Eigenvalue correction from the derivative mismatch: a guided derivation

A radial equation can be integrated outward from the nucleus and inward from large r at any trial energy. If the energy is not an eigenvalue, the two pieces can be made to meet, but their slopes differ. This guide turns the slope difference into an energy correction, proves that the correction is a Newton step, and bounds the error left after it. Cover the text below each "Predict" and write down your answer before you read on.

1. Premises and notation

Atomic units are used, and a prime means d/dr. The radial function P(r) is r times the radial part of the orbital, and it obeys

   −½ P″ + V_l(r) P = ε P,   V_l(r) = V(r) + l(l+1)/(2r²).   (1)

The premises are:

(a) V is real, local and held fixed. It does not depend on ε or on P.
(b) P_out solves (1) on 0 < r ≤ r_c at the trial energy ε and behaves as r^(l+1) at the origin.
(c) P_in solves (1) on r ≥ r_c at the same ε and decays at infinity together with its derivative, fast enough for the integrals below to converge.
(d) Neither piece vanishes at r_c. The pieces are scaled so that P_out(r_c) = P_in(r_c) = p. Together they form one continuous function P.
(e) u is a bound eigenfunction with eigenvalue E. It satisfies (1) with ε replaced by E on the whole range, has the boundary behaviour of (b) and (c), and does not vanish at r_c.

All functions are real. The slope mismatch is

   D = P_out′(r_c) − P_in′(r_c).

An integral written ∫ without limits runs from 0 to ∞, with P_out used below r_c and P_in above it.

Predict: suppose P is positive around r_c and has a peak-like kink there, so that the slope drops as r passes r_c. Is D positive or negative?

Answer: the slope on the left is the larger one, so D > 0. The derivation will tell whether ε must then go up or down.

2. A Wronskian on each side

Write (1) for P_out and for u:

   P_out″ = 2(V_l − ε) P_out,   u″ = 2(V_l − E) u.

Multiply the first by u, the second by P_out, and subtract.

Predict: which term disappears, and which premise makes it disappear?

Answer: the terms 2V_l P_out u cancel at each r, because both equations contain the same local potential. What remains is

   u P_out″ − P_out u″ = 2(E − ε) P_out u.

The left side is a total derivative, since the products u′P_out′ cancel in

   (u P_out′ − P_out u′)′ = u P_out″ − P_out u″.

Integrate from 0 to r_c. At the origin each product in the bracket behaves as r^(2l+1), so it vanishes there. Hence

   u(r_c) P_out′(r_c) − p u′(r_c) = 2(E − ε) ∫₀^{r_c} P_out u dr.   (2)

Predict: the same steps for P_in run from r_c to ∞. What happens to the sign of the boundary term at r_c?

Answer: r_c is now the lower limit, so the term enters with a minus sign. The term at infinity vanishes by premise (c):

   −u(r_c) P_in′(r_c) + p u′(r_c) = 2(E − ε) ∫_{r_c}^∞ P_in u dr.   (3)

Add (2) and (3). The unknown slope u′(r_c) drops out, because both pieces have the same value p at r_c:

   u(r_c) D = 2(E − ε) ∫ P u dr.   (4)

No approximation has been made so far. Continuity of P was what removed u′(r_c).

3. From the identity to a usable correction

Equation (4) contains the unknown eigenfunction u. Its scale is free, so set u(r_c) = p.

Predict: which known function can stand in for u when ε is close to E?

Answer: P itself. At ε = E the outward and inward pieces are both proportional to u, and the common value p makes them equal to u. Replacing u by P in (4) and solving for the energy difference gives the correction

   δε = p [P_out′(r_c) − P_in′(r_c)] / (2 ∫ P² dr).   (5)

The denominator is positive. For p > 0 a peak-like kink, D > 0, therefore calls for a higher energy.

Predict: must P be normalised before (5) is used?

Answer: no. If P is multiplied by a constant λ, then p and D each gain a factor λ, while the integral gains λ². The factors cancel.

The replacement of u by P is so far a plausible choice. The next two sections show what it means and what it costs.

4. Why this is a Newton step

Fix the scale at p = 1 for every energy. Then D is a function D(ε). By (4), D(E) = 0, so the task is to find a zero of D. Newton's method needs the slope dD/dε.

Predict: the derivation of (2) compared two solutions at two energies. Which pair should be compared now?

Answer: two outward solutions, P_a at ε and P_b at ε + η, both equal to 1 at r_c. The steps that led to (2) used u on 0 < r ≤ r_c through its equation and its behaviour at the origin, and P_b has the same properties with E replaced by ε + η. Thus

   P_a′(r_c) − P_b′(r_c) = 2η ∫₀^{r_c} P_a P_b dr.

Divide by −η and let η → 0, assuming that the solutions depend differentiably on the energy:

   dP_out′(r_c)/dε = −2 ∫₀^{r_c} P_out² dr.   (6)

The inward pair follows from (3) in the same way, with the opposite boundary sign:

   dP_in′(r_c)/dε = +2 ∫_{r_c}^∞ P_in² dr.   (7)

Subtract (7) from (6):

   dD/dε = −2 ∫ P² dr.   (8)

Predict: write the Newton step for D(ε) = 0 and compare it with (5).

Answer: the Newton step is −D/(dD/dε) = D/(2 ∫ P² dr). This is (5) with p = 1, and by the scaling argument of section 3 it is (5) for any scale. The correction is therefore the Newton step for the slope mismatch at fixed value p = 1. This function equals the difference of the logarithmic derivatives P′/P of the two pieces.

5. The error after one step

Keep u(r_c) = p. Multiply (5) by 2 ∫ P² dr and use (4) for the product pD:

   δε = (E − ε) ∫ P u dr / ∫ P² dr.

Subtract E from the corrected energy ε + δε:

   ε + δε − E = (ε − E) ∫ P (P − u) dr / ∫ P² dr.   (9)

Predict: how many factors of size ε − E does the right side contain?

Answer: two. One is explicit, and the other sits in P − u, which vanishes at ε = E. To make this a bound, let N(f) = (∫ f² dr)^½, set p = 1, and add a premise:

(f) for energies in some interval around E there is a constant C with N(P − u) ≤ C |ε − E|.

The Cauchy–Schwarz inequality gives |∫ P(P − u) dr| ≤ N(P) N(P − u), so (9) yields

   |ε + δε − E| ≤ C |ε − E|² / N(P).

The triangle inequality gives N(P) ≥ N(u) − C|ε − E|. If C|ε − E| ≤ N(u)/2, then N(P) ≥ N(u)/2, and

   |ε + δε − E| ≤ B |ε − E|²,   B = 2C/N(u).   (10)

Now start within the interval of premise (f), taken symmetric about E, with B|ε − E| < 1. By (10), B times the new error is at most the square of B times the old error. The new energy is then closer to E, so the same conditions hold again. Repeated steps converge to E, and they do so quadratically.

6. A second reading: the energy of the kinked function

The joined function P is continuous, so it has a Rayleigh quotient

   Q = ∫ (½ P′² + V_l P²) dr / ∫ P² dr.

Predict: integrate ½P′² by parts on each side of r_c. What survives at the joint?

Answer: the outer limits contribute nothing, and the joint gives ½p P_out′(r_c) from the left and −½p P_in′(r_c) from the right:

   ½ ∫ P′² dr = ½ p D − ½ ∫ P P″ dr.

Here P″ is taken within each piece. By (1), −½P″ + V_l P = εP in each piece, so

   Q = ε + pD/(2 ∫ P² dr) = ε + δε.   (11)

The corrected energy is the Rayleigh quotient of the kinked function. This gives a second way to check a computed correction, and it will also control a truncation below.

7. Illustration: a hydrogenic 2s state from a wrong trial energy

Take a model shallow donor in a doped semiconductor: one electron in an isotropic parabolic band, bound to a singly charged centre by a screened Coulomb potential. The assumed effective mass is 0.25 electron masses, and the assumed relative permittivity is 12. With effective atomic units, whose energy unit is 47.2 meV and whose length unit is 2.54 nm, the radial equation is (1) with V = −1/r. For 2s, l = 0.

Let κ = √(−2ε), ν = 1/κ and x = 2κr. Equation (1) becomes

   d²P/dx² = (1/4 − ν/x) P.

Put P = e^(−x/2) f(x). Then, with primes on f meaning d/dx,

   f″ − f′ + νf/x = 0.   (12)

Outward piece. Insert f = Σ a_k x^(k+1), with k = 0, 1, 2, … and a₀ = 1. The coefficient of x^k gives

   a_{k+1} = a_k (k + 1 − ν)/[(k + 1)(k + 2)].

At ν = 2 the series stops at f = x − x²/2. The result is the 2s function, with one node and E = −1/8.

Inward piece. Insert f = x^ν S(x), S = 1 + c₁/x + c₂/x² + c₃/x³ + c₄/x⁴. With c₀ = 1, cancelling successive powers gives

   c_{k+1} = −(ν − k)(ν − k − 1) c_k/(k + 1),   k = 0, 1, 2, 3.

Predict: the sum stops at c₄. What is left on the right side of (12)?

Answer: the term (ν − 4)(ν − 5)c₄ x^(ν−6). Dividing it by f and converting from x to r shows that the truncated function solves (1) without remainder in a slightly altered potential, with the addition

   ΔV = 2κ² (ν − 4)(ν − 5) c₄/(x⁶ S)   for r > r_c.

For 1 < ν < 2 the recursion gives c₂ < 0, c₃ > 0 and c₄ < 0. In x² dS/dx = ν(ν − 1) − 2c₂/x − 3c₃/x² − 4c₄/x³ the one negative term is −3c₃/x². At the joint it is smaller in size than ν(ν − 1) for both trials below, and it shrinks further out. S is positive at the joint, so it stays positive and rises, and |ΔV| is largest at r_c. By (11), the corrected energy then differs from the Rayleigh quotient for V = −1/r by at most this largest |ΔV|, because P²/∫P² dr is a weight with total 1.

First trial. Choose r_c = 8 and ε = −0.13. Then ν = 1.9612 and x_c = 8.1584. Scale both pieces to p = 1. The quantities needed in (5) are

   P_out′(r_c) = −0.13232
   P_in′(r_c) = −0.22700
   D = 0.09468
   ∫ P² dr = 8.6787

Predict: will the energy move up or down?

Answer: p and D are positive, so it moves up, towards −1/8. Equation (5) gives

   δε = 0.005455,   ε + δε = −0.124545.

The trial energy was wrong by −0.00500. The corrected energy is wrong by 4.55 × 10⁻⁴. The largest |ΔV| is 3.6 × 10⁻⁹, less than a thousandth of that remaining error.

The Newton step of section 4 is drawn here for the first trial: the slope mismatch D(ε) at p = 1 and r_c = 8, together with its tangent at ε = −0.13. The curve bends below the tangent, so the tangent reaches zero at a slightly higher energy than the curve does. The distance between the two zeros is the error that remains after the step.

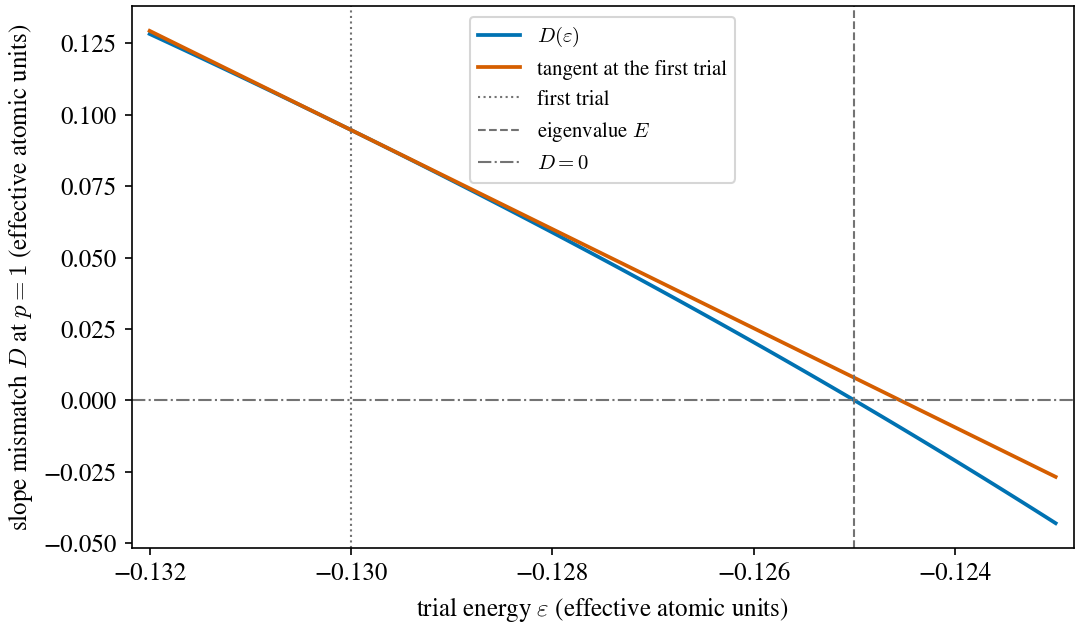

Second trial, to test the square law. Halve the initial error by starting from ε = −0.1275.

Predict: by what factor should the remaining error shrink?

Answer: a quadratic leading term gives a factor of 4, with corrections from higher powers of ε − E. The calculation gives ε + δε = −0.124884, with a remaining error of 1.16 × 10⁻⁴. The ratio of the two remaining errors is 3.90.

In the units of the model donor, the first trial energy of −6.141 meV is corrected to −5.884 meV, while the 2s eigenvalue is −5.905 meV.